# One drop in a venturi throat: the pressure drop of a finite throat

A wet scrubber for fluoride-bearing chamber exhaust can spray its wash liquid into a venturi throat. The gas accelerates the drops, and a pressure difference pays for the momentum they gain. One drop and its share of the gas suffice to calculate this pressure difference in closed form.

## Premises and conventions

The throat has length $l$ and constant cross-section $A$. Gas of constant density $\rho_G$ flows through it at constant velocity $u=Q_G/A$. Liquid of density $\rho_L$ enters at volume flow $Q_L$ as equal spherical drops of constant diameter $d$, with axial velocity $v=0$ at $z=0$.

The pressure drop $\Delta p$ is inlet pressure minus outlet pressure of the throat, so it is positive when the gas loses pressure. The model further assumes:

- Drops exert drag independently of one another. Their volume neither narrows the gas path nor receives a pressure-gradient force.
- Gravity, wall friction and pressure recovery in the diffuser are left out.
- The drag coefficient is $C_D=C_{D0}\sqrt{u/(u-v)}$, where $C_{D0}$ is its value at the inlet.

The model system has these data:

| Quantity | Value | Status |
|---|---:|---|
| Throat length $l$ | 5 cm | given |
| Drop diameter $d$ | 100 µm | given |
| Gas velocity $u$ | 60 m/s | assumed |
| Gas density $\rho_G$ | 1.2 kg/m³ | assumed |
| Liquid density $\rho_L$ | 1000 kg/m³ | assumed |
| Inlet drag coefficient $C_{D0}$ | 0.6 | assumed |
| Flow ratio $Q_L/Q_G$ | 0.001 | assumed |

## The smallest model: one drop

The drop has volume $V_d=\pi d^3/6$ and mass $m=\rho_L V_d$. The drag force on it is

$$
F=C_D\,\frac{\pi d^2}{4}\,\frac{\rho_G}{2}(u-v)^2 .
$$

Inserting the drag law and dividing by the mass gives

$$
\frac{dv}{dt}=\kappa\,u^{1/2}(u-v)^{3/2},\qquad
\kappa=\frac{3C_{D0}\rho_G}{4d\rho_L}.
$$

The constant $\kappa$ is an inverse length. For the model system, $1/\kappa$ is 18.5 cm.

### Motion in time

Define $s=\sqrt{1-v/u}$, so that $v=u(1-s^2)$. The equation of motion becomes

$$
-2us\,\frac{ds}{dt}=\kappa u^2s^3
\quad\Longrightarrow\quad
\frac{d}{dt}\left(\frac1s\right)=\frac{\kappa u}{2}.
$$

Thus $1/s$ grows linearly in time. With $s=1$ at $t=0$ and the scaled time $\tau=\kappa ut/2$,

$$
s=\frac{1}{1+\tau},\qquad
\frac vu=1-\frac1{(1+\tau)^2}.
$$

Integrating the velocity gives the position:

$$
z=\frac2\kappa\int_0^\tau\left[1-\frac1{(1+\tau')^2}\right]d\tau'
=\frac2\kappa\,\frac{\tau^2}{1+\tau}.
$$

### The exit of the throat

Let $\tau_e$ be the scaled time at which $z=l$, and define

$$
X=1+\frac{\kappa l}{4}=1+\frac{3C_{D0}\rho_Gl}{16d\rho_L}.
$$

The exit condition is $\tau_e^2=2(X-1)(1+\tau_e)$. Its positive root is

$$
\tau_e=X-1+\sqrt{X^2-1}.
$$

Since $(X+\sqrt{X^2-1})(X-\sqrt{X^2-1})=1$, the exit value of $s$ is $s_e=X-\sqrt{X^2-1}$. The exit velocity $v_e$ therefore obeys

$$
\frac{v_e}{u}=1-s_e^2
=2\left[1-X^2+X\sqrt{X^2-1}\right].
$$

### From one drop to a pressure drop

Release one drop at regular intervals $T$. During one interval, the drops present in the throat together cover all parts of one complete transit. The time average of their total drag is therefore $J/T$, where

$$
J=\int_0^{t_e}F\,dt=mv_e
$$

is the impulse received by one drop during its transit time $t_e$.

The gas keeps its velocity and density, so its momentum in the throat does not change. The mean pressure force $A\Delta p$ must balance the mean drag $J/T$. The gas volume that passes per drop is $V_g=uAT$, and the flow ratio fixes it as $V_g=V_dQ_G/Q_L$. Hence

$$
\Delta p=\frac{J}{AT}=\frac{Ju}{V_g}
=\rho_Lu\,v_e\,\frac{Q_L}{Q_G}.
$$

Inserting the exit velocity gives the finite-throat result:

$$
\boxed{\Delta p=2\rho_Lu^2\frac{Q_L}{Q_G}
\left[1-X^2+X\sqrt{X^2-1}\right]}
$$

## Numbers for the short throat

The calculation for the model system proceeds in the same order:

1. The length parameter is $X=$ 1.067.
2. The scaled exit time is $\tau_e=$ 0.441, which corresponds to a transit time of 2.72 ms.
3. The drop leaves at 31.1 m/s, or 0.518 of the gas velocity.
4. It has received an impulse of 1.63 × 10⁻⁸ kg m/s.
5. Its share of the gas is 0.524 mm³.
6. The pressure drop $Ju/V_g$ is 1870 Pa.

In step 4 the impulse comes from integrating the drag force over the transit. The boxed formula, evaluated separately, gives 1870 Pa. The agreement checks that the integrated drag equals the momentum $mv_e$ given by the closed-form exit velocity.

## Comparison with a continuous spray

The general statement concerns a steady spray rather than a single drop. It can be derived in space, without solving for the motion in time.

At position $z$, the number of drops per unit volume is $n=Q_L/(V_dAv)$. For a steady drop stream, $F=mv\,dv/dz$. The force balance on a thin slice of gas is then

$$
-\frac{dp}{dz}=nF=\rho_L\frac{Q_L}{A}\frac{dv}{dz}.
$$

Integration over the throat gives $\Delta p=\rho_Lu v_eQ_L/Q_G$, the same momentum balance as for the single drop.

The exit velocity follows from the equation of motion in space. With $w=v/u$ and $w_e=v_e/u$,

$$
\kappa l=\int_0^{w_e}\frac{w\,dw}{(1-w)^{3/2}}
=2\left(s_e+\frac1{s_e}-2\right).
$$

This is equivalent to $s_e+1/s_e=2X$. Of its two roots, the one with $0<s_e\le1$ is $s_e=X-\sqrt{X^2-1}$. The continuous spray and the single drop therefore give the same $\Delta p$ for every $l>0$ under the stated premises.

### Three cases to check by hand

Rational values of $\tau_e$ make every square root in these cases rational. The second column below comes from the position of the single drop, and the fifth from its velocity. The third and fourth columns supply the terms of the general formula.

| $\tau_e$ | $\kappa l$ | $X$ | $\sqrt{X^2-1}$ | $v_e/u$ | $l$ (cm) | $\Delta p$ (Pa) |
|---:|---:|---:|---:|---:|---:|---:|
| 1/2 | 1/3 | 13/12 | 5/12 | 5/9 | 6.17 | 2000 |
| 1 | 1 | 5/4 | 3/4 | 3/4 | 18.5 | 2700 |
| 2 | 8/3 | 5/3 | 4/3 | 8/9 | 49.4 | 3200 |

For the middle row, the general formula gives

$$
2\left[1-\frac{25}{16}+\frac54\cdot\frac34\right]=\frac34,
$$

which equals the single-drop value $1-1/(1+1)^2$.

## What the throat length does

**Long throat.** As $X\to\infty$, the bracket tends to 1/2. The drop approaches the gas velocity, and

$$
\Delta p\to\Delta p_\infty=\rho_Lu^2\frac{Q_L}{Q_G}.
$$

This limit is 3600 Pa for the model system. The short throat reaches the fraction 0.518 of it.

**Short throat.** As $\kappa l\to0$, the ratio of the exit velocity to $u\sqrt{2\kappa l}$ tends to 1. The pressure drop therefore starts as the square root of the length:

$$
\Delta p\simeq\Delta p_\infty\sqrt{2\kappa l}.
$$

For finite $l$ this expression is an upper bound. In the spatial integral, $(1-w)^{-3/2}\ge1$, so $\kappa l\ge w_e^2/2$. At the given length, the square-root form yields 2650 Pa, compared with 1870 Pa from the full formula.

The full formula is compared with the square-root form and the long-throat limit over a range of throat lengths, with $d=$ 100 µm, $u=$ 60 m/s, $Q_L/Q_G=$ 0.001 and the other data of the model system held fixed. The full pressure drop stays close to the square-root form in the shortest throats, then bends below it and levels off towards $\Delta p_\infty$. The two limiting forms cross at $\kappa l=1/2$, a length of 9.26 cm, where the full result lies clearly below both.

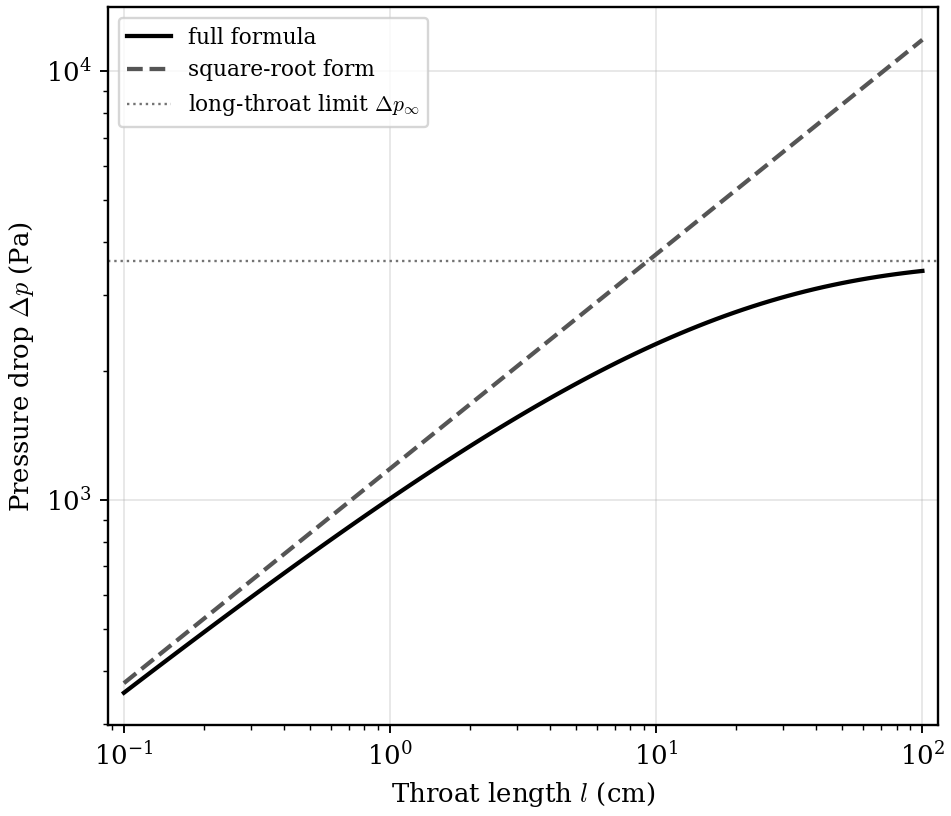

**Length for a chosen exit velocity.** If the drop is to leave with $v_e=fu$, where $0<f<1$, set $s_e=\sqrt{1-f}$. The spatial result then gives

$$
l=\frac{2(1-s_e)^2}{\kappa s_e}.
$$

For a target of $f=$ 0.9, the model requires a throat of 54.8 cm.

## Where the pressure work goes

The pressure work on the gas share of one drop is $\Delta p\,V_g=mv_eu$. The drop carries away the kinetic energy $mv_e^2/2$. The remainder is dissipated by the relative motion:

$$
\int_0^{t_e}F(u-v)\,dt
=m\int_0^{v_e}(u-v)\,dv
=mv_eu-\frac{mv_e^2}{2}.
$$

The fraction of the work that becomes kinetic energy of the drop is $v_e/(2u)$. It is 0.259 for the short throat and approaches 1/2 for a long one.

## Exercise

Double the drop diameter to 200 µm, while $C_{D0}$, both densities, the gas velocity and the flow ratio stay fixed. What is the pressure drop in the same throat?

**Solution.** Since $X-1$ is proportional to $1/d$, it halves. The new value is $X=$ 1.034, and the boxed formula gives $\Delta p=$ 1460 Pa. The pressure drop is lower because the larger drops leave the throat at a smaller fraction of the gas velocity, 0.404 instead of 0.518, while the liquid mass flow is unchanged.